Hall plateaux of a model ABC trilayer

Problem

A model stack of J graphene layers has amplitudes a_k and b_k on the two sublattices of layer k. In one valley they obey

E a_k = vπ† b_k + γ b_(k−1),
E b_k = vπ a_k + γ a_(k+1),

with k = 1, …, J and b_0 = a_(J+1) = 0. The ABC trilayer has J = 3, the Bernal bilayer J = 2. The electron charge is −e, the field B points along +z, Π = p + eA is the kinetic momentum, and π = Π_x − iΠ_y. In the other valley π and π† change places. Two valleys and two spins make four flavours. The model has no further hopping, layer potential, Zeeman energy, disorder or interaction. The temperature is zero, and the neutral stack has half of its states filled.

Take an assumed velocity v = 10⁶ m/s, an assumed interlayer hopping γ = 0.4 eV, and B = 2 T. For the trilayer, find

(a) the three lowest positive Landau levels;
(b) the Hall plateaux, with the electron density and Hall resistance of the first;
(c) σ_xy and the Hall voltage at chemical potential μ = 3 meV and current I = 100 nA.

Define σ_xy by j_x = σ_xy F_y, with j the current density and F the electric field.

Solution

1. Which operator lowers. From [Π_x, Π_y] = −iħeB follows [π, π†] = 2ħeB. Hence c = π/√(2ħeB) obeys [c, c†] = 1 and lowers oscillator states: c|n⟩ = √n |n−1⟩. Each |n⟩ carries the Landau degeneracy eB/h per unit area. Write vπ = γxc, with the pure number x = v√(2ħeB)/γ.

2. Where the power J comes from. For |E| ≪ γ, set E = 0 in the equations that contain an interlayer term. They become

a_(k+1) = −xc a_k,   b_(k−1) = −xc† b_k.

Each interlayer bond thus supplies one ladder operator. Insert these relations into the two remaining equations and absorb the sign (−1)^(J−1) into b_J:

E a_1 = γx^J (c†)^J b_J,
E b_J = γx^J c^J a_1.

This is the off-diagonal two-band Hamiltonian of chirality J. Its premise, for oscillator indices up to n, is nx² ≪ 1.

3. Why a falling product appears. Lowering J times gives c^J|n⟩ = √(n(n−1)…(n−J+1)) |n−J⟩, and raising back gives the same factor. For n ≥ J the pairs (a_1, b_J) = (|n⟩, ±|n−J⟩)/√2 therefore have energies ±E_n, where

E_n = γx^J √(n(n−1)…(n−J+1)).

4. Why there are J zero modes. The operator c^J annihilates |0⟩, …, |J−1⟩, so these states on a_1, with b_J = 0, have E = 0. The operator (c†)^J annihilates no state, so b_J adds none. In the other valley the two components exchange roles and the spectrum is the same. The zero level holds 4J·eB/h states per unit area.

5. Why the count survives without step 2. For J = 3 the original equations close on amplitudes (a_1, b_1, a_2, b_2, a_3, b_3) proportional to |n⟩, |n−1⟩, |n−1⟩, |n−2⟩, |n−2⟩, |n−3⟩. Each such block is symmetric and tridiagonal, with zero diagonal and neighbouring entries

γx√n, γ, γx√(n−1), γ, γx√(n−2).

For n ≥ 3 its determinant, −(γx)⁶n(n−1)(n−2), is nonzero. For n = 0, 1, 2 the kets with negative index drop out, leaving sizes 1, 3, 5. Reversing the sign of every b_k turns E into −E, so an odd size forces a zero eigenvalue. That eigenvalue is simple, because the neighbouring entries do not vanish. The six-band model thus has three zero modes per flavour too.

6. Where J/2 comes from. The same symmetry pairs each positive level with a negative one. At neutrality the negative levels are therefore full and the zero level is half full, at every B. Filling its other half adds J/2 levels per flavour. With N = 0, 1, 2, … positive levels filled as well, the electron density measured from neutrality is

n_e = νeB/h,   ν = ±4(N + J/2),

where the lower sign describes the mirror case of holes.

7. From counting to conductivity. For μ in a gap, σ_xx = 0 and the Středa formula gives σ_xy = −e(∂n_e/∂B) at fixed μ. Since ν is constant within the gap,

σ_xy = −νe²/h = ∓4(N + J/2)e²/h,

negative for electrons in our convention. A plateau is the range of μ spanning one gap, and its Hall resistance has magnitude R_H = h/(|ν|e²).

8. Why no plateau lies at zero. At ν = 0 the chemical potential sits inside the degenerate zero level. Crossing that level changes ν by 4J, whereas crossing a level ±E_n changes it by 4. For J = 2 this gives ν = ±4, ±8, …, with E_n = ħω_c√(n(n−1)), ω_c = eB/m and m = γ/(2v²).

9. The numbers for the model trilayer.

(a) Here v√(2ħeB) = 51.3 meV, so x = 0.128 and γx³ = 0.844 meV. The largest index needed, n = 5, has nx² = 0.0823. The levels E_n = γx³√(n(n−1)(n−2)) follow, with the lowest positive eigenvalue of the corresponding six-band block in brackets:

E_3 = 2.07 meV (2.00 meV),
E_4 = 4.14 meV (3.93 meV),
E_5 = 6.54 meV (6.12 meV).

(b) With J = 3 the plateaux are ν = ±6, ±10, ±14, …. The first electron plateau spans 0 < μ < E_3. With eB/h = 4.84 × 10¹⁰ cm⁻², it has

n_e = 6eB/h = 2.90 × 10¹¹ cm⁻²,
R_H = h/(6e²) = 4302 Ω.

(c) The value μ = 3 meV lies between E_3 and E_4 for both sets of energies. Hence N = 1 and ν = 10, so

σ_xy = −10e²/h = −3.87 × 10⁻⁴ S,
|V_H| = Ih/(10e²) = 0.258 mV.

As the chemical potential μ rises at fixed B = 2 T, σ_xy of the trilayer descends the staircase in the figure, by 12e²/h across the zero level and by 4e²/h across each level ±E_n. The two-band and six-band energies give the same plateau values, but the six-band steps lie slightly closer to μ = 0. The line at μ = 3 meV meets both curves on the plateau ν = 10.

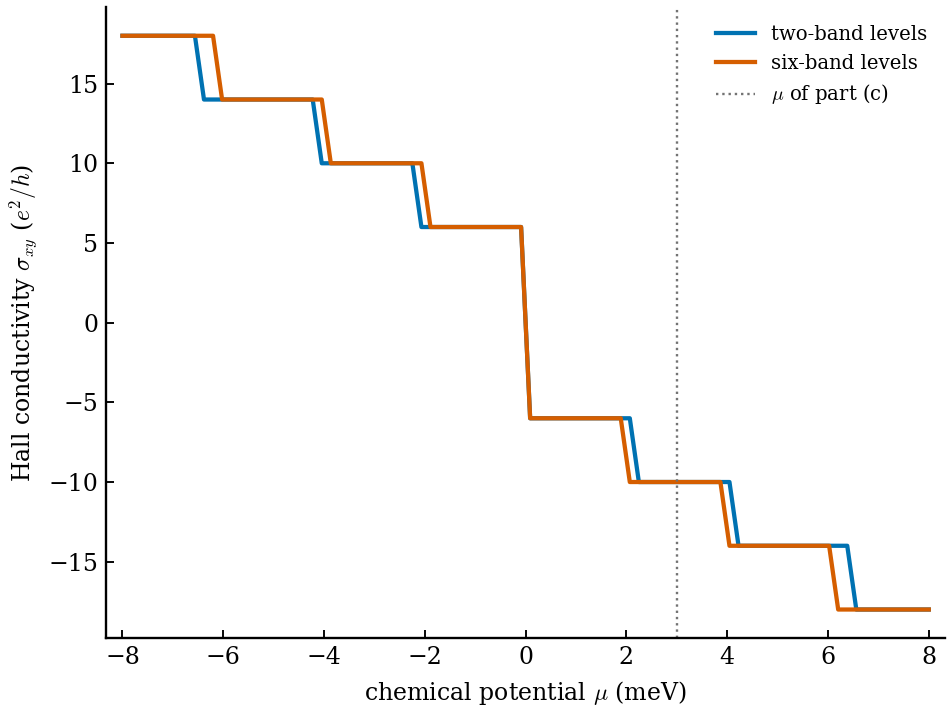

